## Appendix: The size-independent removal rate in the nitridation of carbon clusters

### A.1 The result and its premises

Consider a model of carbon clusters at the interface between silicon carbide and its thermal oxide during nitridation in N$_2$O. A cluster of size $n=1,2,\dots$ consists of $n$ removable carbon units. Each nitrogen event removes one unit, and a cluster disappears when its last unit goes. Clusters neither grow, merge nor split, and no new ones form. Events on a given cluster occur at random, at a rate that is constant in time. Let $P_n(t)$ be the expected number of clusters of size $n$ at time $t$, divided by the initial number of clusters of all sizes. The surviving fraction is

$$S(t)=\sum_{n\ge1}P_n(t).$$

The initial sizes are geometrically distributed,

$$P_n(0)=q\,p^{\,n-1},\qquad q=1-p,\qquad 0<p<1,$$

so the initial mean size is $1/q$.

If the event rate has the same value $r$ for every cluster, then

$$\frac{dP_n}{dt}=r\,(P_{n+1}-P_n),\qquad P_n(t)=q\,p^{\,n-1}e^{-qrt},\qquad S(t)=e^{-(1-p)rt}.$$

The solution follows by substitution: $P_{n+1}=pP_n$, so the right-hand side is $-(1-p)rP_n$ for every $n$. The surviving fraction decays exponentially, and the size distribution of the survivors, $P_n/S$, keeps its initial form.

The assumption examined here is that the event rate does not depend on cluster size.

### A.2 Where the assumption enters

Let a cluster of size $n$ lose a unit at rate $r_n=r\,w_n$, with $w_n>0$ and $w_1=1$. Thus $r$ denotes the removal rate of the last unit. With the dimensionless time $\tau=rt$ the balance becomes

$$\frac{dP_n}{d\tau}=w_{n+1}P_{n+1}-w_nP_n. \tag{A1}$$

Summing over $n$ gives, for rates that grow at most linearly with $n$,

$$\frac{dS}{d\tau}=-P_1, \tag{A2}$$

because a cluster can vanish only from size 1. The flux at the upper end of the sum vanishes: sizes can only fall, so the number of clusters larger than $M$ never exceeds its initial value $p^M$, and $w_{M+1}P_{M+1}$ tends to zero as $M\to\infty$.

Equation (A2) does not contain the rates of larger clusters. They act through $P_1$, which is refilled from size 2, which is refilled from size 3, and so on. The exponential law needs $P_1/S$ to stay at $q$, and this is where the equality of the rates is used.

For a geometric distribution, equality is also necessary if the whole distribution is to remain unchanged. Insert $P_n=S(\tau)\,q\,p^{\,n-1}$ into (A1):

$$\frac{1}{S}\frac{dS}{d\tau}=p\,w_{n+1}-w_n .$$

By (A2) the left-hand side is $-q$. Hence $w_{n+1}=(w_n-q)/p$. Starting from $w_1=1$, this recursion gives $w_2=(1-q)/p=1$, and then $w_n=1$ for all $n$. Any dependence of the rate on size therefore changes the distribution of the survivors.

### A.3 The first correction for a general size dependence

Write

$$w_n=1+\varepsilon g_n,\qquad g_1=0,\qquad g_2=1,$$

with $|g_n|$ bounded by a multiple of $n$. This normalisation gives $\varepsilon$ a direct meaning:

$$\varepsilon=\frac{r_2}{r_1}-1 .$$

Expand at fixed $\tau$ as $P_n=P_n^{(0)}+\varepsilon Q_n+O(\varepsilon^2)$, where $P_n^{(0)}=q\,p^{\,n-1}e^{-q\tau}$. To first order,

$$\frac{dQ_n}{d\tau}=Q_{n+1}-Q_n+g_{n+1}P^{(0)}_{n+1}-g_nP^{(0)}_n,\qquad Q_n(0)=0. \tag{A3}$$

The correction to $S$ is the sum of the $Q_n$. It can be found without solving for each of them. Let $f_n(u)$ be the probability that a cluster of size $n$ survives for a further dimensionless time $u$ when all rates are equal. It survives if fewer than $n$ events occur, so

$$f_n(u)=e^{-u}\sum_{k=0}^{n-1}\frac{u^k}{k!},\qquad f_0=0,\qquad \frac{df_n}{du}=f_{n-1}-f_n=-e^{-u}\frac{u^{n-1}}{(n-1)!}.$$

Now differentiate $\sum_n Q_n(s)f_n(\tau-s)$ with respect to the intermediate time $s$. The terms in $Q_n$ cancel after a shift of the summation index, since $f_0=0$. The source terms in (A3) leave

$$\frac{d}{ds}\sum_{n\ge1}Q_n(s)f_n(\tau-s)=-\sum_{n\ge1}g_nP^{(0)}_n(s)\,e^{-u}\frac{u^{n-1}}{(n-1)!},\qquad u=\tau-s.$$

Integrate from $s=0$, where $Q_n=0$, to $s=\tau$, where $f_n(0)=1$. The exponentials combine as

$$e^{-q(\tau-u)}e^{-u}=e^{-q\tau}e^{-pu},$$

and the result is

$$S=e^{-q\tau}\left[1-\varepsilon q\int_0^{\tau}G(u)\,du+O(\varepsilon^2)\right],\qquad G(u)=\sum_{k\ge0}g_{k+1}\,e^{-pu}\frac{(pu)^k}{k!}. \tag{A4}$$

The function $G(u)$ is the average of $g_{k+1}$ over a Poisson distribution of $k$ with mean $pu$. Two size dependences give closed forms.

**Linear rate.** Let each additional unit raise the rate by the same amount, $g_n=n-1$. Then $G(u)=pu$, and

$$S=e^{-q\tau}\left[1-\tfrac12\,\varepsilon\,p\,q\,\tau^2+O(\varepsilon^2)\right]. \tag{A5}$$

**Saturating rate.** Let all clusters with two or more units share one rate, $g_n=1$ for $n\ge2$. Then $G(u)=1-e^{-pu}$, and

$$S=e^{-q\tau}\left[1-\varepsilon q\left(\tau-\frac{1-e^{-p\tau}}{p}\right)+O(\varepsilon^2)\right]. \tag{A6}$$

For positive $\varepsilon$ both corrections lower the surviving fraction. The correction in (A6) is the smaller in magnitude, because $1-e^{-pu}<pu$ for $u>0$.

### A.4 Short times: the ratio of two rates suffices

The two corrections agree at short times. This holds for every size dependence admitted above, and it does not need small $\varepsilon$. Differentiate (A2) once more and use (A1) for $n=1$:

$$\frac{d^2S}{d\tau^2}=-(w_2P_2-P_1).$$

At $\tau=0$ we have $P_1=q$, $P_2=pq$ and $w_2=1+\varepsilon$. Therefore

$$S=1-q\tau+\tfrac12\left(q^2-\varepsilon pq\right)\tau^2+O(\tau^3). \tag{A7}$$

The exponential law supplies the terms $1-q\tau+q^2\tau^2/2$. The leading departure from it is

$$\Delta S=-\frac12\left(\frac{r_2}{r_1}-1\right)p(1-p)(rt)^2 .$$

The initial slope is unaffected, because at $t=0$ the loss comes from clusters that already have size 1. The correction starts with the square of time: an altered rate at size 2 must first change the population of size 1, and that population must then change the loss. Rates at size 3 and above first enter at order $\tau^3$.

### A.5 A closed solution for the linear rate

For $w_n=1+\varepsilon(n-1)$ with $\varepsilon>0$, equation (A1) can be solved without expansion. This fixes the terms beyond (A5). Try a geometric distribution whose parameter changes in time:

$$P_n=S(\tau)\,[1-\pi(\tau)]\,\pi(\tau)^{n-1},\qquad \pi(0)=p .$$

Let $C=S(1-\pi)$. Substitution into (A1) and division by $P_n$ give

$$\frac{1}{C}\frac{dC}{d\tau}+\frac{n-1}{\pi}\frac{d\pi}{d\tau}=(1+\varepsilon)\pi-1-\varepsilon(n-1)(1-\pi).$$

The terms proportional to $n-1$ require

$$\frac{d\pi}{d\tau}=-\varepsilon\pi(1-\pi),\qquad\text{so}\qquad \frac{\pi}{1-\pi}=\frac{p}{q}\,e^{-\varepsilon\tau}.$$

The remaining terms then agree with (A2), which reads $dS/d\tau=-(1-\pi)S$. Since $1-\pi=q/(q+pe^{-\varepsilon\tau})$, integration yields

$$S(\tau)=\left[p+q\,e^{\varepsilon\tau}\right]^{-1/\varepsilon}. \tag{A8}$$

This is the required solution. Let $D_n$ be the difference between two solutions with the same initial values, both with $nP_n\to0$ uniformly over the time interval. From (A1), $\sum_{n\le M}|D_n|$ can grow no faster than $w_{M+1}|D_{M+1}|$, which tends to zero as $M\to\infty$. Hence every $D_n$ vanishes.

Expanding the logarithm of (A8) in $\varepsilon$ gives

$$\ln S=-q\tau-\tfrac12\varepsilon pq\,\tau^2-\tfrac16\varepsilon^2pq(p-q)\,\tau^3+O(\varepsilon^3). \tag{A9}$$

The second term reproduces (A5). The ratio of the third term to the second is $\varepsilon(p-q)\tau/3$.

The survivors remain geometrically distributed, but their mean size changes:

$$\bar n(\tau)=\frac{1}{1-\pi}=1+\frac{p}{q}e^{-\varepsilon\tau},\qquad \frac{\bar n(\tau)}{\bar n(0)}=1-\varepsilon p\tau+O(\varepsilon^2). \tag{A10}$$

This correction is of first order in time, whereas that of $S$ is of second order. To first order in $\varepsilon$, the relative change of the mean size is $2/(q\tau)$ times that of the surviving fraction. At short times, the unchanged size distribution is therefore the more sensitive part of the original result.

### A.6 Size of the correction in slow nitridation at 1150 °C

The setting is an isothermal N$_2$O anneal at 1150 °C. In the model, temperature acts through the rates $r_n$, which stay constant during the anneal. The following parameters are assumed: $p$ = 0.6, $r$ = 5 × 10⁻⁵ s$^{-1}$ and $\varepsilon$ = 0.2. A cluster of two units thus loses a unit 1.20 times as fast as a cluster of one. The assumed anneal time is 7200 s, and two longer assumed times, 28800 s and 86400 s, show how the correction grows. All results below belong to this model.

For the anneal of 7200 s the dimensionless time is $\tau$ = 0.360. The process is slow in the sense that $rt<1$: the expected number of events on a cluster of size 1, if the events were to continue after its removal, is below one. The exponential law gives a surviving fraction of 0.866. The table lists the relative reduction of this fraction for the two size dependences.

| Time (s) | $rt$ | $e^{-qrt}$ | Linear rate, first order (A5), percent | Linear rate, closed form (A8), percent | Saturating rate, first order (A6), percent |
|---|---|---|---|---|---|
| 7200 | 0.360 | 0.866 | 0.311 | 0.312 | 0.290 |
| 28800 | 1.44 | 0.562 | 4.98 | 4.93 | 3.81 |
| 86400 | 4.32 | 0.178 | 44.8 | 36.9 | 22.2 |

At 7200 s the correction for the linear rate is 0.311 percent. The next term in (A9) is smaller than the first correction by the factor 0.00480. For the same $r_2/r_1$, the saturating rate gives 0.290 percent, in line with the common short-time limit of Section A.4.

The three corrections nearly coincide at short times and separate as the removal proceeds: at long times the first-order result for the linear rate overshoots the closed form, while the saturating rate gives the smallest reduction. Plotted is the reduction of the surviving fraction relative to $e^{-qrt}$ against $rt$, with $p$ = 0.6 and $\varepsilon$ = 0.2 held fixed; the vertical line marks the anneal of 7200 s.

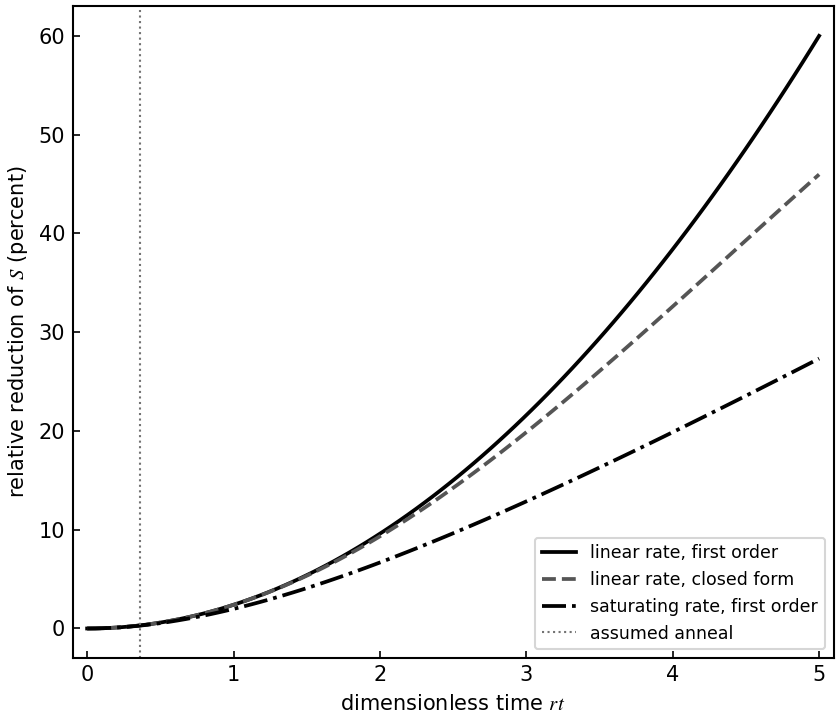

Other quantities in the same anneal respond more strongly. For the linear rate:

- The mean size of the survivors falls from 2.50 to 2.40, a reduction of 4.17 percent. The exponential result predicts no change.
- The carbon that remains in clusters is proportional to $S\bar n$. It lies 4.47 percent below the value $e^{-q\tau}/q$ predicted with equal rates.
- The apparent decay constant, defined by $k=-\ln S/t$, is $k=qr\,[1+\tfrac12\varepsilon p\,rt+O(\varepsilon^2)]$. Its first-order increase is 2.16 percent.

The last expression also provides a test of the assumption. With equal rates, $k$ does not depend on the anneal time. With a linear rate, $k$ rises with time, and its initial relative slope is $\varepsilon pr/2$.

### A.7 What a small rate does and does not achieve

At fixed anneal time, the leading correction to $S$ is proportional to $r^2$. Halving all rates at constant $\varepsilon$ reduces it to one quarter. In this sense a small $r$ protects the exponential law.

The protection is lost if the anneal is extended until a prescribed fraction $f$ of the clusters survives. Equation (A1) contains time only in the combination $\tau=rt$, so the value of $\tau$ at which $S=f$ does not depend on $r$. For the linear rate, (A8) gives

$$\tau_f=\frac1\varepsilon\ln\frac{f^{-\varepsilon}-p}{q},$$

compared with $\tau_f^{(0)}=-\ln f/q$ for equal rates. To first order the relative difference is

$$\frac{\tau_f-\tau_f^{(0)}}{\tau_f^{(0)}}=\frac{\varepsilon p\ln f}{2q}+O(\varepsilon^2),$$

in which $r$ does not appear.

For an assumed target of $f$ = 0.1, equal rates require $\tau$ = 5.76, while the linear rate requires $\tau$ = 4.51. The target is reached 21.7 percent earlier than the exponential law predicts, and this percentage is the same for a slow and a fast anneal with equal $p$ and $\varepsilon$. For the linear rate and a given $p$, the size of the correction is thus set by how far the removal has progressed, together with the ratio of the rates, and not by the slowness of the nitridation itself.